# Appendix. Cascade poles in two-photon decay and their separation

## A.1 Premises and the two-photon spectrum

A nonrelativistic, spinless electron at position $\boldsymbol\rho$ is bound to an infinitely heavy point nucleus of charge $Z$. It couples to the quantised field in the electric-dipole approximation, in length form, and each amplitude is taken in lowest order. Atomic units are used ($\hbar=m=e=4\pi\varepsilon_0=1$, $c=1/\alpha$). The initial state $a$ and the final state $b$ are s states, and a single p level $r$ lies strictly between them. Define

$$\omega_1=E_a-E_r,\quad \omega_2=E_r-E_b,\quad \Delta=\omega_1+\omega_2,\quad D=\omega_2-\omega_1,$$

and take $D>0$. The radial functions $R_n$ are real, and $d_{nk}=\int_0^\infty R_nR_k\,\rho^3d\rho$.

In a volume $V$, the vertex for a photon of energy $\omega$ and polarisation $\mathbf e$ is $\sqrt{2\pi\omega/V}\,\mathbf e\cdot\boldsymbol\rho$, up to a phase. The mode density is $V\alpha^3\omega^2d\omega\,d\Omega/(2\pi)^3$, and summing $e_ie_j$ over polarisations and directions gives $8\pi\delta_{ij}/3$. Each photon therefore carries the weight $(2\alpha^3/3\pi)\,\omega^3d\omega\,\delta_{ij}$. The sublevels $\mu$ of a p level $n$ give

$$\sum_\mu\langle b|\rho_i|n\mu\rangle\langle n\mu|\rho_j|a\rangle=\tfrac13\delta_{ij}\,d_{bn}d_{na}.$$

The golden rule, summed over the sublevels of $r$ for $a\to r$ and averaged over them for $r\to b$, yields

$$\Gamma_{ar}=\tfrac43\alpha^3\omega_1^3d_{ra}^2,\qquad \Gamma_{rb}=\tfrac49\alpha^3\omega_2^3d_{br}^2. \tag{A1}$$

For two photons of energies $\omega$ and $\omega'=\Delta-\omega$, the two orders of emission add to the tensor $\delta_{ij}M/3$, where

$$M=P(\omega)+P(\omega'),\qquad P(\omega)=\sum_n\frac{d_{bn}d_{na}}{E_n-E_a+\omega}. \tag{A2}$$

The sum includes the p continuum. The squared tensor contributes $M^2/3$, and the identity of the photons a factor $1/2$. With $u=\omega\omega'$, the rate is formally $\int_0^\Delta S\,d\omega$, where

$$S=Ku^3M^2,\qquad K=2\pi\cdot\frac12\cdot\frac13\left(\frac{2\alpha^3}{3\pi}\right)^2=\frac{4\alpha^6}{27\pi}. \tag{A3}$$

A p level degenerate with $a$ or $b$ adds terms in $1/\omega$ and $1/\omega'$ to $M$; the factor $u^3$ keeps $S$ bounded at the end points.

## A.2 The double pole

Put $A=d_{br}d_{ra}$ and $u_1=\omega_1\omega_2$. Since $(\omega-\omega_1)(\omega_2-\omega)=u-u_1$, the level $r$ contributes to $M$ the term

$$M_r=\frac{A}{\omega-\omega_1}+\frac{A}{\omega_2-\omega}=\frac{AD}{u-u_1}. \tag{A4}$$

The spectrum is symmetric under $\omega\leftrightarrow\omega'$, so we integrate over $0<\omega<\Delta/2$ and double the result. There the detuning $x=\omega-\omega_1$ runs from $-\omega_1$ to $D/2$, and $M=A/x+B(\omega)$ with $B$ smooth at $x=0$. Expanding about the pole, where $du/d\omega=D$, gives

$$S=\frac{C_2}{x^2}+\frac{C_1}{x}+S_{\rm reg}(\omega), \tag{A5}$$

with bounded $S_{\rm reg}$ and

$$C_2=KA^2u_1^3=\frac{\Gamma_{ar}\Gamma_{rb}}{4\pi},\qquad C_1=KAu_1^2\left[3AD+2u_1B(\omega_1)\right]. \tag{A6}$$

The second form of $C_2$ follows from (A1). For $A\neq0$ the integral of $S$ diverges.

## A.3 Regularisation by the width

As a further premise, replace $E_r$ in the denominators by $E_r-i\gamma$, where $\Gamma_r=2\gamma$ is the total one-photon width of $r$, taken independent of $\omega$. The rate becomes $W=K\int_0^\Delta u^3|M_\gamma|^2d\omega$, which we expand for $\gamma\to0$.

On the half interval,

$$M_\gamma=\frac{A}{x-i\gamma}+B+\frac{i\gamma A}{(\omega_2-\omega)^2}+O(\gamma^2).$$

Thus $(x-i\gamma)M_\gamma$ differs from the real quantity $xM$ by an imaginary term of order $\gamma$ and a real term of order $\gamma^2$. Consequently

$$Ku^3|M_\gamma|^2=\frac{C_2+C_1x+x^2S_{\rm reg}+O(\gamma^2)}{x^2+\gamma^2}.$$

Because $\int dx/(x^2+\gamma^2)<\pi/\gamma$, the last term of the numerator contributes $O(\gamma)$. For the same reason, replacing $x^2/(x^2+\gamma^2)$ by 1 in the third term changes the integral by $O(\gamma)$. The first two terms require

$$\int_{-\omega_1}^{D/2}\frac{dx}{x^2+\gamma^2}=\frac1\gamma\left[\arctan\frac{\omega_1}{\gamma}+\arctan\frac{D}{2\gamma}\right]=\frac\pi\gamma-\frac1{\omega_1}-\frac2D+O(\gamma^2),$$

$$\int_{-\omega_1}^{D/2}\frac{x\,dx}{x^2+\gamma^2}=\ln\frac{D}{2\omega_1}+O(\gamma^2).$$

Doubling the sum and using (A6) gives

$$\boxed{W=\Gamma_{\rm casc}+\Gamma_{\rm fp}+O(\gamma),\qquad \Gamma_{\rm casc}=\frac{2\pi C_2}{\gamma}=\frac{\Gamma_{ar}\Gamma_{rb}}{\Gamma_r},} \tag{A7}$$

$$\Gamma_{\rm fp}=2\left[-C_2\left(\frac1{\omega_1}+\frac2D\right)+C_1\ln\frac{D}{2\omega_1}+\int_0^{\Delta/2}S_{\rm reg}\,d\omega\right]. \tag{A8}$$

The cascade term is the rate of $a\to r$ times the branching ratio of $r\to b$. The constant (A8) is the Hadamard finite part, written $\mathrm{Pf}\int_0^\Delta S\,d\omega$. This operation is linear and reduces to the principal value for a simple pole.

Energies scale as $Z^2$ and dipole integrals as $Z^{-1}$, so $M\propto Z^{-4}$. One-photon rates then scale as $\alpha^3Z^4$, and $\Gamma_{\rm fp}$ as $\alpha^6Z^{14}Z^{-8}$. Since the atomic unit of energy is $\alpha^2mc^2$,

$$\hbar\Gamma_{\rm casc}\propto\alpha(Z\alpha)^4mc^2,\qquad \hbar\Gamma_{\rm fp}\propto\alpha^2(Z\alpha)^6mc^2. \tag{A9}$$

The cascade is of one-photon order. Relative to $\Gamma_{\rm fp}$, the $O(\gamma)$ term carries a further factor $\gamma/\Delta\propto\alpha(Z\alpha)^2$.

## A.4 The two-loop self-energy prescription

The two-loop self-energy of $a$ is its fourth-order energy shift. With the photon weights of Section A.1, the terms that pass through the state $b$ plus two photons are

$$\delta E=-\frac{K}{2\pi}\iint d\omega\,d\omega'\,\frac{(\omega\omega')^3M_\epsilon^2}{\omega+\omega'-\Delta-i\epsilon},\qquad M_\epsilon=P(\omega-i\epsilon)+P(\omega'-i\epsilon).$$

Here $\omega$ and $\omega'$ are independent and are cut off above $\Delta$. Emission and reabsorption involve resolvents with the same sign of $i\epsilon$, so the square $M_\epsilon^2$ appears in place of the squared modulus.

The prescription defines the two-photon rate as the part of $\mathrm{Im}(-2\delta E)$ that comes from the term $i\pi\delta(\omega+\omega'-\Delta)$ of the explicit denominator:

$$\Gamma_{\rm SE}=\lim_{\epsilon\to0^+}K\,\mathrm{Re}\int_0^\Delta u^3M_\epsilon^2\,d\omega.$$

Near the pole the integrand is $[x^2S+O(\epsilon)]/(x-i\epsilon)^2$, with a smooth numerator. The required limits are

$$\mathrm{Re}\int_{-\omega_1}^{D/2}\frac{dx}{(x-i\epsilon)^2}\to-\frac1{\omega_1}-\frac2D,\qquad \mathrm{Re}\int_{-\omega_1}^{D/2}\frac{x\,dx}{(x-i\epsilon)^2}\to\ln\frac{D}{2\omega_1}.$$

Both complex integrals stay bounded, so the $O(\epsilon)$ term drops out. The term in $S_{\rm reg}$ tends to $\int S_{\rm reg}\,d\omega$ by dominated convergence. Comparison with (A8) gives

$$\boxed{\Gamma_{\rm SE}=\Gamma_{\rm fp}.} \tag{A10}$$

The two regularisations are related by

$$\frac1{x^2+\gamma^2}=\mathrm{Re}\,\frac1{(x\pm i\gamma)^2}+\frac{2\gamma^2}{(x^2+\gamma^2)^2}.$$

The last term integrates over the real line to $\pi/\gamma$. Multiplied by $C_2$ and counted for both poles, it is $\Gamma_{\rm casc}$, which the prescription thus omits.

## A.5 Other subtractions

**Frequency window.** Define the cascade instead as the two Lorentzians $C_2/(x^2+\gamma^2)$, each restricted to $|x|<\delta$, with $\gamma\ll\delta<\min(\omega_1,D/2)$. Their area is

$$\frac{4C_2}{\gamma}\arctan\frac\delta\gamma=\Gamma_{\rm casc}-\frac{4C_2}{\delta}+O(\gamma^2).$$

Subtracting it from $W$ leaves, for $\gamma\to0$,

$$\Gamma_\delta=\Gamma_{\rm fp}+\frac{\Gamma_{ar}\Gamma_{rb}}{\pi\delta}. \tag{A11}$$

If $\delta$ is a fixed fraction of $\Delta$, the shift scales as $\alpha^6Z^6$, like $\Gamma_{\rm fp}$.

**Splitting the amplitude.** Write $M=Q+N$, where $Q$ is symmetric in the photons and carries both poles with their residues. Linearity gives $\Gamma_{\rm fp}=\Gamma_{\rm res}+\Gamma_{\rm int}+\Gamma_{\rm pure}$, with

$$\Gamma_{\rm res}=K\,\mathrm{Pf}\!\int_0^\Delta u^3Q^2d\omega,\quad \Gamma_{\rm int}=K\,\mathrm{Pf}\!\int_0^\Delta u^3(QN+NQ)\,d\omega,\quad \Gamma_{\rm pure}=K\!\int_0^\Delta u^3N^2d\omega. \tag{A12}$$

By Section A.3 applied to $Q$, assigning the whole squared resonant term to the cascade subtracts $\Gamma_{\rm casc}+\Gamma_{\rm res}$ from $W$.

The length form suggests $Q^L=M_r$. In the velocity form, the relation $\langle n|\mathbf p|k\rangle=i(E_n-E_k)\langle n|\boldsymbol\rho|k\rangle$ multiplies the contribution of each level $n$ to $M$ by $(E_a-E_n)(E_n-E_b)/u$. By the algebra of (A4), this changes that contribution by $-d_{bn}d_{na}(2E_n-E_a-E_b)/u$. The sum of the changes is proportional to $\langle b|[\rho_i,[H,\rho_i]]|a\rangle=\langle b|a\rangle=0$, with $H$ the atomic Hamiltonian and $i$ fixed. Hence $M$ is unchanged, while its resonant term becomes

$$Q^V=\frac{u_1}{u}M_r=M_r-\frac{AD}{u}.$$

The partial fractions in (A4) give

$$I_1=\mathrm{Pf}\!\int_0^\Delta\frac{d\omega}{u-u_1}=\frac2D\ln\frac{\omega_2}{\omega_1},\qquad I_2=\mathrm{Pf}\!\int_0^\Delta\frac{d\omega}{(u-u_1)^2}=\frac2{D^2}\left(I_1-\frac{\Delta}{u_1}\right).$$

Dividing $u_1^2u$ and $u^3$ by $(u-u_1)^2$, and using $\int_0^\Delta u\,d\omega=\Delta^3/6$, we obtain

$$\Gamma_{\rm res}^V=KA^2D^2\left(u_1^2I_1+u_1^3I_2\right),\qquad \Gamma_{\rm res}^L-\Gamma_{\rm res}^V=KA^2D^2\left(\frac{\Delta^3}{6}+2u_1\Delta+2u_1^2I_1\right). \tag{A13}$$

The difference is positive and scales as $\alpha^6Z^6$. The sum $\Gamma_{\rm int}+\Gamma_{\rm pure}$ shifts by the opposite amount, so it depends on the subtraction at the order of $\Gamma_{\rm fp}$ itself.

## A.6 Hydrogen: 3s → 1s via 2p

For $Z=1$, $\omega_1=5/72$, $\omega_2=3/8$ and $\Delta=4/9$. The radial functions are

$$R_b=2e^{-\rho},\qquad R_r=\frac{\rho\,e^{-\rho/2}}{2\sqrt6},\qquad R_a=\frac{2}{3\sqrt3}\left(1-\frac{2\rho}3+\frac{2\rho^2}{27}\right)e^{-\rho/3}.$$

Let $H_1$ be the radial p-wave Hamiltonian, $E=E_a-\omega=-\kappa^2/2$ and $G=(H_1-E)^{-1}$. Then $\kappa=\sqrt{1/9+2\omega}$ and $P=\langle\rho R_b|G|\rho R_a\rangle$, with measure $\rho^2d\rho$. For $f_k=\rho^ke^{-\lambda\rho}$ and $k\ge1$, differentiation gives

$$(H_1-E)f_k=\tfrac12(\kappa^2-\lambda^2)f_k+[\lambda(k+1)-1]f_{k-1}-\tfrac12(k-1)(k+2)f_{k-2}.$$

Apply $G$ to this relation with $\lambda=1/3$ and $k=1,2,3$. For $\sigma=f_1-\tfrac23f_2+\tfrac2{27}f_3$, which is proportional to $\rho R_a$, the result is

$$G\sigma=\frac\sigma\omega+\frac{2(15f_1-f_2)}{81\omega^2}+\frac{2-27\omega}{27\omega^2}\,Gf_0.$$

The case $\lambda=1$, $k=1$ gives $G\rho e^{-\rho}=(Ge^{-\rho}-\rho e^{-\rho})/\omega'$. Evaluating the elementary overlaps leaves

$$P(\omega)=\frac{27\sqrt3}{32}\left[\frac5{6\omega^2}-\frac3{4\omega}+\frac{(2-27\omega)(g-1)}{27\omega^2\omega'}\right],\qquad g=\frac{\langle e^{-\rho}|G|e^{-\rho/3}\rangle}{\langle\rho e^{-\rho}|e^{-\rho/3}\rangle}. \tag{A14}$$

To find $g$, use the complete set of Coulomb Sturmians $\chi_n=c_n\rho e^{-\kappa\rho}L^{(3)}_{n-2}(2\kappa\rho)$, with $n\ge2$, Laguerre polynomials $L^{(3)}_{n-2}$ and $c_n^2=(2\kappa)^4/[n(n^2-1)]$. They obey $(H_1-E)\chi_n=(n\kappa-1)\chi_n/\rho$ and are orthonormal with weight $1/\rho$, so $G=\sum_n|\chi_n\rangle\langle\chi_n|/(n\kappa-1)$. The Laplace transform of the polynomials gives

$$\langle\chi_n|e^{-\lambda\rho}\rangle=c_n\,n(n^2-1)\frac{(\lambda-\kappa)^{n-2}}{(\lambda+\kappa)^{n+2}}.$$

With $z=(1-\kappa)(1-3\kappa)/[(1+\kappa)(1+3\kappa)]$, for which $|z|<1$,

$$g=(1-z)^4\sum_{n\ge2}\frac{n(n^2-1)\,z^{n-2}}{6(n\kappa-1)}=\frac{(1-z)^4}{2\kappa-1}\,{}_2F_1\!\left(4,2-\frac1\kappa;3-\frac1\kappa;z\right). \tag{A15}$$

The term $n=2$ contains the cascade pole, because $2\kappa-1=8x/(2\kappa+1)$. Expansion about it gives $A$ = 1.2108 and $B(\omega_1)$ = −62.633 in atomic units.

Equation (A1) gives $\Gamma_{ar}$ = 6.317 × 10⁶ s⁻¹ and $\Gamma_{rb}$ = 6.268 × 10⁸ s⁻¹. In this model 1s is the single level below 2p, so $\Gamma_r=\Gamma_{rb}$ and $\Gamma_{\rm casc}=\Gamma_{ar}$. The expansion parameter $\gamma/\Delta$ is 1.7 × 10⁻⁸. Quadrature of (A8) with (A14) and (A15) yields

$\Gamma_{\rm fp}=\Gamma_{\rm SE}$ = **2.083 s⁻¹**,

which is a fraction 3.3 × 10⁻⁷ of the cascade term. A window of half-width $\delta$ = 0.01 hartree leaves instead $\Gamma_\delta$ = 5.13 s⁻¹. Equations (A12) and (A13) give the following parts, in s⁻¹.

| Resonant term | $\Gamma_{\rm res}$ | $\Gamma_{\rm int}$ | $\Gamma_{\rm pure}$ | Sum |
|---|---|---|---|---|
| Length form $Q^L$ | 2.335 | -10.809 | 10.556 | 2.083 |
| Velocity form $Q^V$ | 0.210 | -4.320 | 6.193 | 2.083 |

Between the two forms, the pure and interference parts each change by more than $\Gamma_{\rm fp}$, while the three parts add to $\Gamma_{\rm fp}$ in both.

The spectrum $S$ of 3s → 1s for $Z=1$, from (A14) and (A15), is plotted on the half interval $\omega<\Delta/2$, together with the resonant term $Ku^3Q^2$ in the length and velocity forms. All three curves share the double pole $C_2/x^2$ at $\omega_1$ = 0.0694 hartree, but they separate in the wings, so the finite rate assigned to the resonance depends on the form chosen. The dip above the pole is a zero of $M$, where $N$ cancels $Q$; neither resonant term alone shows it.

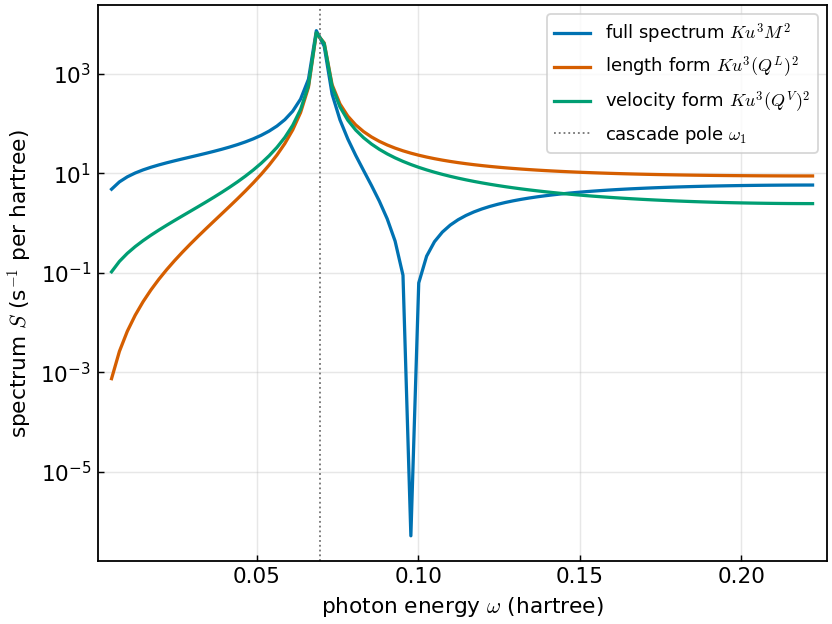

